\section*{The Lamb logarithm in the polarisability of the Li$^{2+}$ core}

\subsection*{Problem}

A Rydberg state $1s\,nl$ of Li$^+$ consists of a hydrogenic Li$^{2+}$ core with nuclear charge number $Z=3$ and an outer electron that sees the charge number $\zeta=Z-1$. I define the static dipole polarisability $\alpha_d$ of the core as a volume, through the energy shift $-\tfrac12(4\pi\varepsilon_0)\alpha_d\mathcal{E}^2$ in a uniform field $\mathcal{E}$. With $\alpha$ the fine-structure constant and $L=\ln[(Z\alpha)^{-2}]$, I want to find:

\begin{enumerate}
\item[(a)] $\alpha_d$, including the Dirac correction of relative order $(Z\alpha)^2$ and the QED correction of relative order $\alpha(Z\alpha)^2L$;
\item[(b)] the contribution of each term to the dipole-polarisation part of the interval between the levels $l_1=5$ and $l_2=6$ at $n=10$.
\end{enumerate}

My premises are these. The nucleus is a fixed point charge, and $Z\alpha\ll1$. The core state is defined by its perturbation series in the field, kept through second order. Relativistic and radiative terms enter in first order, and of the radiative terms I keep the one proportional to $L$. The outer electron is distinguishable from the core electron and occupies a nonrelativistic Coulomb orbital. At distance $R$ it acts on the core as a uniform field $e/(4\pi\varepsilon_0R^2)$, which the core follows adiabatically.

The data are $1/\alpha=137.03600$, $a_0=52.9177$~pm, $E_h/h=6579.684$~THz, and the hydrogenic expectation value
\begin{equation}
\langle R^{-4}\rangle_{nl}=\frac{\zeta^4}{a_0^4}\,
\frac{3n^2-l(l+1)}{2n^5\,(l+\frac32)(l+1)(l+\frac12)\,l\,(l-\frac12)} .
\label{eq:R4}
\end{equation}

\subsection*{Solution}

\paragraph{Scaled units.}
For the core I measure lengths in $a_0/Z$, energies in $Z^2E_h=(Z\alpha)^2mc^2$, where $m$ is the electron mass, and the field in $Z^3E_h/(ea_0)$. With the scaled field $F$ along $z$,
\begin{equation}
H=\frac{p^2}{2}+V,\qquad V=-\frac1r+Fz .
\end{equation}
I write the field-dependent part of the scaled energy as $-\tfrac12\bar\alpha_dF^2$. Restoring the units with $E_ha_0=e^2/(4\pi\varepsilon_0)$ gives $\alpha_d=\bar\alpha_d\,a_0^3/Z^4$.

\paragraph{The logarithm is a contact term.}
Let $\psi$ be the core state in the field and $E$ its energy. I start from Bethe's mass-renormalised self-energy of a nonrelativistic electron, coupled in the dipole approximation to photons of energy up to $K$:
\begin{equation}
\delta E=\frac{2\alpha}{3\pi}(Z\alpha)^2\sum_k
|\langle k|\mathbf p|\psi\rangle|^2\,\Delta_k\ln\frac{K}{|\Delta_k|},
\qquad \Delta_k=E_k-E .
\end{equation}
The sum includes the continuum. I cut off at $mc^2$, which is $K=(Z\alpha)^{-2}$ in scaled units, so $\ln K=L$. Since $H$ contains neither $Z$ nor $\alpha$, the part with $\ln|\Delta_k|$ is $\alpha(Z\alpha)^2$ times a function of $F$ and carries no $L$. Closure gives the coefficient of $L$:
\begin{equation}
\sum_k|\langle k|\mathbf p|\psi\rangle|^2\Delta_k
=\frac12\sum_i\langle[p_i,[H,p_i]]\rangle
=\frac12\langle\nabla^2V\rangle=2\pi|\psi(0)|^2 .
\end{equation}
The last step uses $\nabla^2(Fz)=0$. The field therefore enters the logarithmic shift through the density at the nucleus:
\begin{equation}
\delta E_L(F)=\frac{4\alpha}{3}(Z\alpha)^2L\,|\psi(0)|^2 .
\label{eq:lamb}
\end{equation}

\paragraph{Density at the nucleus.}
I expand the normalised real state and its energy as
\begin{equation}
\psi=\psi_0\,(1+Ff_1+F^2f_2),\qquad
\psi_0=\frac{e^{-r}}{\sqrt\pi},\qquad E=-\frac12+E_2F^2 .
\end{equation}
Averages over $\psi_0^2$ carry the subscript $0$, and $\langle r^s\rangle_0=(s+2)!/2^{s+1}$ for integer $s\ge-2$. With $D=-\tfrac12\nabla^2+\partial_r$, the first two orders of the Schr\"odinger equation are
\begin{equation}
Df_1=-z,\qquad Df_2=E_2-zf_1 .
\end{equation}
On a power of $r$ times a Legendre polynomial $P_j(\cos\theta)$, the operator acts as
\begin{equation}
D\,(r^sP_j)=\Bigl\{s\,r^{s-1}-\tfrac12\bigl[s(s+1)-j(j+1)\bigr]r^{s-2}\Bigr\}P_j .
\end{equation}
Matching powers in the first-order equation, and averaging the second-order equation with $\langle Df_2\rangle_0=0$, I get
\begin{equation}
f_1=-\Bigl(r+\frac{r^2}{2}\Bigr)\cos\theta,\qquad
E_2=\langle zf_1\rangle_0=-\frac94 .
\end{equation}
The uncorrected polarisability is thus $\bar\alpha_d=9/2$. With $\cos^2\theta=\tfrac13+\tfrac23P_2$, matching powers in the second-order equation gives
\begin{equation}
f_2=C+\frac{3r^2}{4}+\frac{r^3}{4}+\frac{r^4}{24}
+\Bigl(\frac{5r^2}{8}+\frac{5r^3}{12}+\frac{r^4}{12}\Bigr)P_2 .
\end{equation}
Normalisation fixes the constant through $\langle f_1^2\rangle_0+2\langle f_2\rangle_0=0$. The moments give $\langle f_1^2\rangle_0=43/8$ and $\langle f_2\rangle_0=C+81/16$, so $C=-31/4$. At the origin $f_1=0$ and $f_2=C$, hence
\begin{equation}
|\psi(0)|^2=\frac1\pi\Bigl(1-\frac{31}{2}F^2\Bigr).
\label{eq:density}
\end{equation}

A contact interaction that shifts the field-free level by $\delta E(0)$ therefore shifts the level in the field by $\delta E(0)\,(1-\tfrac{31}{2}F^2)$. Equating the $F^2$ term to $-\tfrac12\delta\bar\alpha_dF^2$, I find
\begin{equation}
\delta\bar\alpha_d=31\,\delta E(0).
\label{eq:contact}
\end{equation}
Equation~\eqref{eq:lamb} gives $\delta E_L(0)=\tfrac43(\alpha/\pi)(Z\alpha)^2L$. Dividing $31\,\delta E_L(0)$ by $9/2$ yields the relative QED correction
\begin{equation}
\eta_L=\frac{248}{27}\,\frac{\alpha}{\pi}\,(Z\alpha)^2L .
\label{eq:etaL}
\end{equation}

\paragraph{The Dirac term.}
To relative order $(Z\alpha)^2$ the Dirac equation adds to $H$ the kinetic, Darwin and spin--orbit terms
\begin{equation}
\delta H=(Z\alpha)^2\Bigl[-\frac{p^4}{8}+\frac\pi2\,\delta^3(\mathbf r)
+\frac14\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)\Bigr].
\end{equation}
For real $\psi$ the orbital average in the spin--orbit term is proportional to $\int\nabla V\times\nabla\psi^2\,d^3r$, which vanishes on integration by parts. The Darwin term is a contact interaction with $\delta E(0)=(Z\alpha)^2/2$, so by Eq.~\eqref{eq:contact} it adds $\tfrac{31}{2}(Z\alpha)^2$ to $\bar\alpha_d$.

For the kinetic term I use $\langle p^4\rangle=4\langle(E-V)^2\rangle$, where $E-V=w-Fz-\tfrac94F^2$ and $w=1/r-1/2$. The relative change of the density at order $F^2$ is $f_1^2+2f_2$, whose angular average is
\begin{equation}
g=-\frac{31}{2}+\frac{11}{6}r^2+\frac56r^3+\frac16r^4 .
\end{equation}
The coefficient of $F^2$ in $\langle(E-V)^2\rangle$ is then
\begin{equation}
\langle w^2g\rangle_0-4\langle wzf_1\rangle_0+\langle z^2\rangle_0-\frac92\langle w\rangle_0
=-\frac{221}{12}-\frac12+1-\frac94=-\frac{121}{6}.
\end{equation}
The kinetic shift is $-\tfrac12(Z\alpha)^2\langle(E-V)^2\rangle$, so it adds $-\tfrac{121}{6}(Z\alpha)^2$ to $\bar\alpha_d$. Together with the Darwin term this makes $-\tfrac{14}{3}(Z\alpha)^2$, or the relative correction $\eta_D=-\tfrac{28}{27}(Z\alpha)^2$. To the orders kept,
\begin{equation}
\alpha_d=\frac{9a_0^3}{2Z^4}\Bigl[1-\frac{28}{27}(Z\alpha)^2
+\frac{248}{27}\,\frac{\alpha}{\pi}\,(Z\alpha)^2L\Bigr].
\label{eq:result}
\end{equation}

\paragraph{(a) The Li$^{2+}$ core.}
Here $Z\alpha=0.021892$ and $L=7.643$, so $\eta_D=-4.97 \times 10^{-4}$ and $\eta_L=7.82 \times 10^{-5}$. The three terms of Eq.~\eqref{eq:result} are
\begin{align}
\alpha_d^{(0)}&=a_0^3/18=8232.5\ \mathrm{pm}^3,\\
\eta_D\,\alpha_d^{(0)}&=-4.09\ \mathrm{pm}^3,\\
\eta_L\,\alpha_d^{(0)}&=+0.643\ \mathrm{pm}^3 .
\end{align}
Their sum is $\alpha_d=8229.0\ \mathrm{pm}^3=0.055532\,a_0^3$. The ratio of the two corrections is $\eta_L/\eta_D=-\tfrac{62}{7}(\alpha/\pi)L$, so the logarithm cancels 15.7\,\% of the Dirac term.

The plot below shows $-\eta_D$ and $\eta_L$ for hydrogenic cores as functions of $Z$ on logarithmic axes, with Li$^{2+}$ marked. The Dirac term grows in size as $Z^2$, while the QED term grows more slowly because $L$ decreases with $Z$. The fraction of the Dirac term that the logarithm cancels therefore falls from 20.2\,\% at $Z=1$ to 10.8\,\% at $Z=10$.

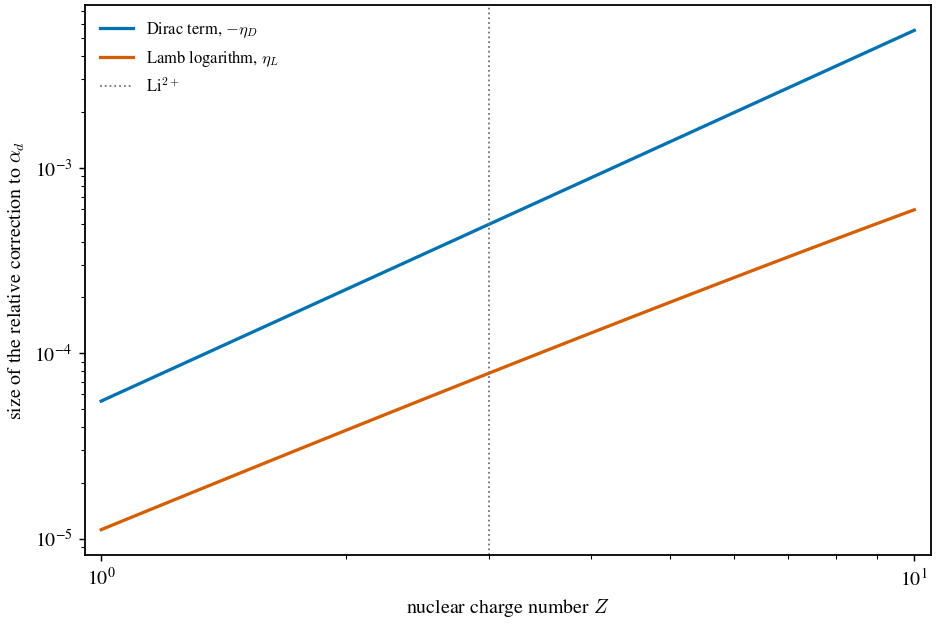

\paragraph{(b) The Rydberg interval.}
Averaging the energy shift of the core over the outer orbital gives the polarisation energy
\begin{equation}
W_{nl}=-\frac12\,E_ha_0\,\alpha_d\,\langle R^{-4}\rangle_{nl}.
\end{equation}
From Eq.~\eqref{eq:R4}, $\langle R^{-4}\rangle$ is $0.5707\ \mathrm{nm}^{-4}$ for $l_1$ and $0.2337\ \mathrm{nm}^{-4}$ for $l_2$. I define the polarisation part of the interval as $\nu=(W_{nl_2}-W_{nl_1})/h$. With the uncorrected polarisability it is
\begin{equation}
\begin{split}
\nu_0&=\frac12\,(348.18\ \mathrm{THz\,nm})\,
(8232.5\ \mathrm{pm}^3)\,
(0.3370\ \mathrm{nm}^{-4})\\
&=483.0\ \mathrm{MHz}.
\end{split}
\end{equation}
Because $\nu$ is linear in $\alpha_d$, the two corrections contribute
\begin{equation}
\eta_D\nu_0=-240\ \mathrm{kHz},\qquad
\eta_L\nu_0=+37.7\ \mathrm{kHz}.
\end{equation}

I check the QED contribution by computing it as a loss of Lamb shift. In frequency units the logarithmic shift of the free core is
\begin{equation}
\frac{4\alpha}{3\pi}(Z\alpha)^4L\,\frac{mc^2}{h}=672\ \mathrm{GHz}.
\end{equation}
The outer electron produces the mean-square scaled field $\langle F^2\rangle=a_0^4\langle R^{-4}\rangle/Z^6$. By Eq.~\eqref{eq:density} it removes the fraction $\tfrac{31}{2}\langle F^2\rangle$ of this shift, which is $9.52 \times 10^{-8}$ for $l_1$ and $3.90 \times 10^{-8}$ for $l_2$. The two levels drop by $63.93$~kHz and $26.18$~kHz. The level $l_1$ drops further, so $\nu$ grows by the difference, $37.7$~kHz, equal to $\eta_L\nu_0$.